# Polarisation crossover angle of semipolar wells: notes in the margin

**The statement under comment.** A wurtzite layer lies on unstrained GaN. Its growth normal $\mathbf n$ makes the angle $t$ with $+c$, where $0\le t\le 90^\circ$. Both in-plane strains equal $e_0$, elasticity is isotropic, and $r=2\nu/(1-\nu)$. The normal polarisation step, layer minus substrate, is

$$\Delta P_n=\cos t\,\Big\{\Delta P_{sp}+e_0\big[2e_{31}+e_{33}-(1+r)\big((e_{31}+2e_{15})\sin^2t+e_{33}\cos^2t\big)\big]\Big\}.$$

It vanishes at $t=90^\circ$, and at a semipolar angle $t^*$ if the brace has a root between $0$ and $90^\circ$.

## 1. At "equal in-plane strain"

Equal strains follow for a coherent layer whose relaxed lattice is a uniformly scaled copy of the substrate lattice, with the same $c/a$. Compression has $e_0<0$.

The top surface is free of traction, and the stress is taken from the elastic part alone. With Lamé constants $\lambda,\mu$ the normal strain $e_n$ obeys $\lambda(2e_0+e_n)+2\mu e_n=0$. Hence $e_n=-2\lambda e_0/(\lambda+2\mu)=-re_0$. The shear strains that involve the normal vanish, so

$$\varepsilon_{ij}=e_0\,[\delta_{ij}-(1+r)n_in_j],\qquad \mathbf n=(\sin t,\,0,\,\cos t).$$

## 2. At "the brace"

In crystal axes with $z$ along $+c$, this tensor has a shear component although the growth frame has none:

$$\varepsilon_{xz}=-(1+r)e_0\sin t\cos t.$$

The constant $e_{15}$ multiplies the engineering shear $2\varepsilon_{xz}$. The constitutive law, with the same $e_{ij}$ throughout the layer, is

$$P_x=2e_{15}\varepsilon_{xz},\qquad P_z=P_{sp}+e_{31}(\varepsilon_{xx}+\varepsilon_{yy})+e_{33}\varepsilon_{zz}.$$

The projection $P_x\sin t+P_z\cos t$, minus the substrate's $P_{sp}\cos t$, gives the statement. The shear term carries $\sin^2t\cos t$, which is why $\cos t$ factors out of the whole step.

## 3. At "if the brace has a root"

Replace $\cos^2t$ by $1-\sin^2t$ and define

$$b=e_{33}-e_{31}-2e_{15},\qquad a=re_{33}-2e_{31},\qquad S=\frac{a-\Delta P_{sp}/e_0}{(1+r)\,b}.$$

For $e_0\ne0$ and $b\ne0$ the step becomes

$$\Delta P_n=e_0(1+r)b\,f(t),\qquad f(t)=\cos t\,(\sin^2t-S).$$

A semipolar root therefore exists when $0<S<1$, and it is $t^*=\arcsin\sqrt S$. At $S=0$ the root sits on the c-plane. At $S=1$ it merges with the zero at $90^\circ$, where $f=-\cos^3t$.

**Dimensional content.** $\Delta P_{sp}$ and the three $e_{ij}$ share the unit C/m²; $e_0$, $\nu$ and $t$ are pure numbers. A common factor in the four polarisation quantities rescales $\Delta P_n$ and leaves $t^*$ unchanged. The algebra goes further: seven arguments reduce to one scale, $e_0(1+r)b$, and two numbers, $t$ and $S$.

**Composition.** If $\Delta P_{sp}$ and $e_0$ are both proportional to the indium fraction, and $e_{ij}$ and $\nu$ are fixed, then $S$ and $t^*$ do not depend on composition, while $\Delta P_n$ is proportional to it.

## 4. Numbers for a model InGaN well

The following parameters are assumed for a model well:

- $e_0$ = −2 %, $\nu$ = 0.25, $\Delta P_{sp}$ = −0.002 C/m²
- $e_{31}$ = −0.5, $e_{33}$ = 0.8, $e_{15}$ = −0.3 C/m²
- $c/a$ = 1.63 and a relative permittivity of 10 in the well

They give $S$ = 0.453 and $t^*$ = 42.3°. All numbers below belong to this model.

The plane $(10\bar11)$ contains the lattice vectors $\mathbf a_2$ and $\mathbf a_1-\mathbf c$. Its normal must be perpendicular to both, which requires $\tfrac{\sqrt3}{2}a\sin t=c\cos t$, or $\tan t=2c/(\sqrt3a)$. The tilt is 62.0°, beyond the crossover, so the step has the opposite sign to that on the c-plane:

| Plane | $\Delta P_n$ (C/m²) |
|---|---|
| c-plane | 0.0287 |
| $(10\bar11)$ | −0.00972 |

## 5. At "it vanishes": small and large tilt

With angles in radians, the expansion near the c-plane is

$$f=-S+\Big(1+\frac S2\Big)t^2+O(t^4).$$

A small miscut thus enters at second order. Near the nonpolar end, with $\delta=\pi/2-t$,

$$f=(1-S)\,\delta-\Big(1+\frac{1-S}{6}\Big)\delta^3+O(\delta^5).$$

Here a miscut enters at first order. Between the two zeros $f$ is positive. Writing $f=u(1-S-u^2)$ with $u=\cos t$ puts its maximum at $u^2=(1-S)/3$, with the value

$$f_m=2\Big(\frac{1-S}{3}\Big)^{3/2}.$$

In the model this maximum lies at 64.7°. The $(10\bar11)$ plane reaches 98.5 % of it: it lies close to the strongest reversed polarisation, not close to a zero.

The factorised step $\Delta P_n=e_0(1+r)b\,f(t)$ of section 3 is plotted against the tilt for the model well, with $e_0$ = −2 %, $\nu$ = 0.25 and the polarisation constants of section 4 held fixed. The curve starts flat at the c-plane, changes sign at $t^*$ = 42.3° and returns to zero at 90° with a finite slope. The $(10\bar11)$ plane lies close to the minimum between the two zeros, where the reversed step is largest in magnitude.

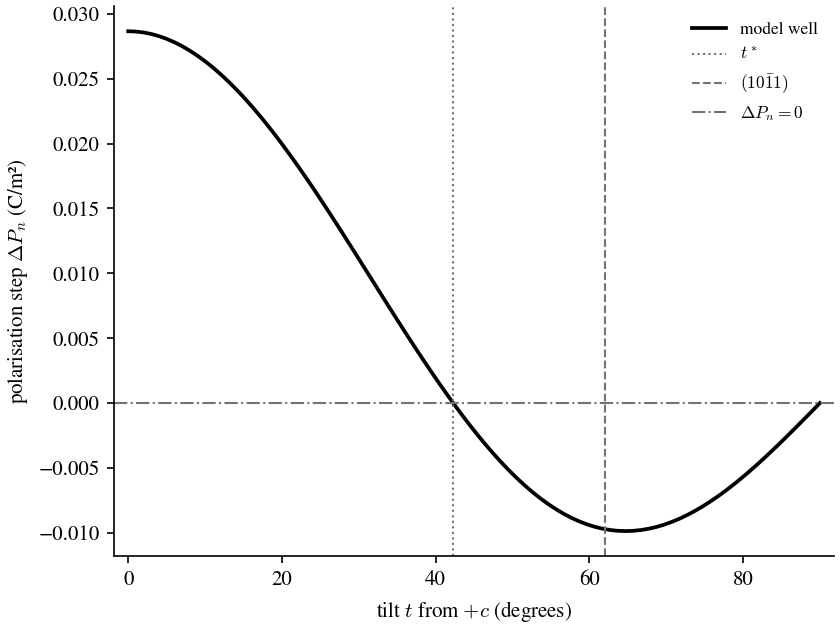

**Crossover at $S=1/4$.** The c-plane magnitude $S$ rises with $S$ while $f_m$ falls, and they are equal at $S=1/4$, where $t^*=30^\circ$. The model has $S>1/4$, so its c-plane step is larger than any reversed step.

**The ends of the root's range.** The root follows

$$t^*=\sqrt S+\frac{S^{3/2}}6+\dots\quad(S\to0),\qquad t^*=\frac\pi2-\sqrt{1-S}-\frac{(1-S)^{3/2}}6-\dots\quad(S\to1).$$

Both ends have a square-root law, so $dt^*/dS$ diverges there.

## 6. At "$\Delta P_{sp}$": weak and strong strain

For $a\neq0$ set $S_p=a/[(1+r)b]$ and $\epsilon_c=\Delta P_{sp}/a$. Then

$$S=S_p\Big(1-\frac{\epsilon_c}{e_0}\Big).$$

Take $0<S_p<1$, which the model satisfies.

**Strong strain, $|e_0|\gg|\epsilon_c|$.** The root tends to the piezoelectric angle $t_p=\arcsin\sqrt{S_p}$, and differentiation gives

$$t^*=t_p-\frac{\epsilon_c}{2e_0}\tan t_p+O\big((\epsilon_c/e_0)^2\big).$$

The model has $t_p$ = 44.1°, and the first-order formula gives $t^*$ = 42.3°.

**Weak strain, $|e_0|\ll|\epsilon_c|$.** The spontaneous part leads:

$$\Delta P_n=\Delta P_{sp}\cos t\,\Big[1-\frac{e_0}{\epsilon_c}\Big(1-\frac{\sin^2t}{S_p}\Big)\Big].$$

As $e_0\to0$ the bracket tends to 1, and the semipolar root is absent.

**Where the root appears.** If $e_0$ and $\epsilon_c$ have the same sign, the root enters from the c-plane at $e_0=\epsilon_c$, which is −0.130 % in the model. Just beyond it, with $e_0=\epsilon_c(1+\eta)$ and $\eta>0$,

$$t^*=\sqrt{S_p\eta}\,\Big[1-\Big(\frac12-\frac{S_p}{6}\Big)\eta+\dots\Big].$$

If the signs differ, the root enters from $90^\circ$ at $|e_0|=|\epsilon_c|\,S_p/(1-S_p)$. Reversing the assumed $\Delta P_{sp}$ would put this threshold at a strain magnitude of 0.122 %.

## 7. At "$r=2\nu/(1-\nu)$": small $\nu$ and near incompressibility

Since $1+r=(1+\nu)/(1-\nu)$,

$$S=\frac{e_{33}}b-\frac{e_{33}+2e_{31}+\Delta P_{sp}/e_0}{b}\;\frac{1-\nu}{1+\nu}.$$

The last factor is $1-2\nu+O(\nu^2)$ for small $\nu$. Near incompressibility, with $\nu=\tfrac12-\kappa$, it is $\tfrac13+\tfrac89\kappa+O(\kappa^2)$. Where the numerator $e_{33}+2e_{31}+\Delta P_{sp}/e_0$ vanishes, $t^*$ does not depend on $\nu$.

In the model $t^*$ moves from 43.5° at $\nu=0$ to 41.5° as $\nu\to\tfrac12$.

## 8. At "$e_{31}$, $e_{33}$, $e_{15}$": one constant at a time

Let $p$ be $e_{33}$, $-e_{31}$ or $-e_{15}$, with the other constants fixed, and write $s=\Delta P_{sp}/e_0$. In each case

$$(1+r)S=\frac{A+Bp}{C+p}.$$

| $p$ | $A$ | $B$ | $C$ |
|---|---|---|---|
| $e_{33}$ | $-2e_{31}-s$ | $r$ | $-e_{31}-2e_{15}$ |
| $-e_{31}$ | $re_{33}-s$ | $2$ | $e_{33}-2e_{15}$ |
| $-e_{15}$ | $(re_{33}-2e_{31}-s)/2$ | $0$ | $(e_{33}-e_{31})/2$ |

For $C>0$ the two regimes and their leading corrections are

$$(1+r)S\simeq\frac AC+\Big(B-\frac AC\Big)\frac pC\quad(p\ll C),\qquad (1+r)S\simeq B+\frac{A-BC}{p}\quad(p\gg C).$$

At $p=C$ the value of $S$ is the mean of its two limits, which makes $C$ the crossover. The model gives:

| $p$ | crossover $C$ (C/m²) | $S$ at $p\to0$ | $S$ at $p\to\infty$ |
|---|---|---|---|
| $e_{33}$ | 1.10 | 0.491 | 0.400 |
| $-e_{31}$ | 1.40 | 0.186 | 1.20 |
| $-e_{15}$ | 0.650 | 0.662 | 0 |

All three assumed constants lie below their crossovers. Two consequences follow.

- A large $-e_{31}$ removes the root, because its limit of $S$ exceeds 1. For $r<1$ the loss occurs at $-e_{31}=[e_{33}-2(1+r)e_{15}+s]/(1-r)$, here 5.70 C/m².
- A large $-e_{15}$ sends the root to the c-plane as $(-e_{15})^{-1/2}$. In the other direction, $S$ reaches 1 at $e_{15}$ = 0.220 C/m², so a change of sign of $e_{15}$ can move the root a long way without a change in the other constants.

## 9. At "vanishes": how wide is a zero?

Let the well of thickness $L$ have unstrained GaN on both sides and no field in these barriers. Without free charge, continuity of the normal displacement gives the well field along $\mathbf n$:

$$E=-\frac{\Delta P_n}{\varepsilon_0\varepsilon_r}.$$

Call the well flat when $q|E|L<k_BT$, with $q$ the elementary charge. This means $|f|<w$, where

$$w=\frac{\varepsilon_0\varepsilon_rk_BT}{qL\,|e_0(1+r)b|}.$$

The slopes are $f'(t^*)=2\sqrt S(1-S)$ and $f'(\pi/2)=-(1-S)$. For small $w$ at fixed $S$ the half-widths of the flat windows are

$$\delta t^*\simeq\frac{w}{2\sqrt S\,(1-S)},\qquad \delta t_{90}\simeq\frac{w}{1-S}.$$

Both scale as $T/(L|e_0|)$ at fixed $S$, and they are equal at $S=1/4$. Two further crossovers bound this regime. For $S<w$ the flat window of the semipolar root includes the c-plane. For $1-S<3(w/2)^{2/3}$ the maximum $f_m$ drops below $w$, and the two windows merge.

For $L$ = 3 nm and $T$ = 300 K the model gives $w$ = 0.0120, with half-widths of 0.937° at $t^*$ and 1.26° at $90^\circ$. The windows are separate.

On $(10\bar11)$ the field is 110 MV/m, and the potential drop across the well is 0.329 V. This drop would equal $k_BT/q$ at a thickness of 0.235 nm. The model well is therefore on the strong-field side of the thermal crossover, with its field reversed relative to the c-plane.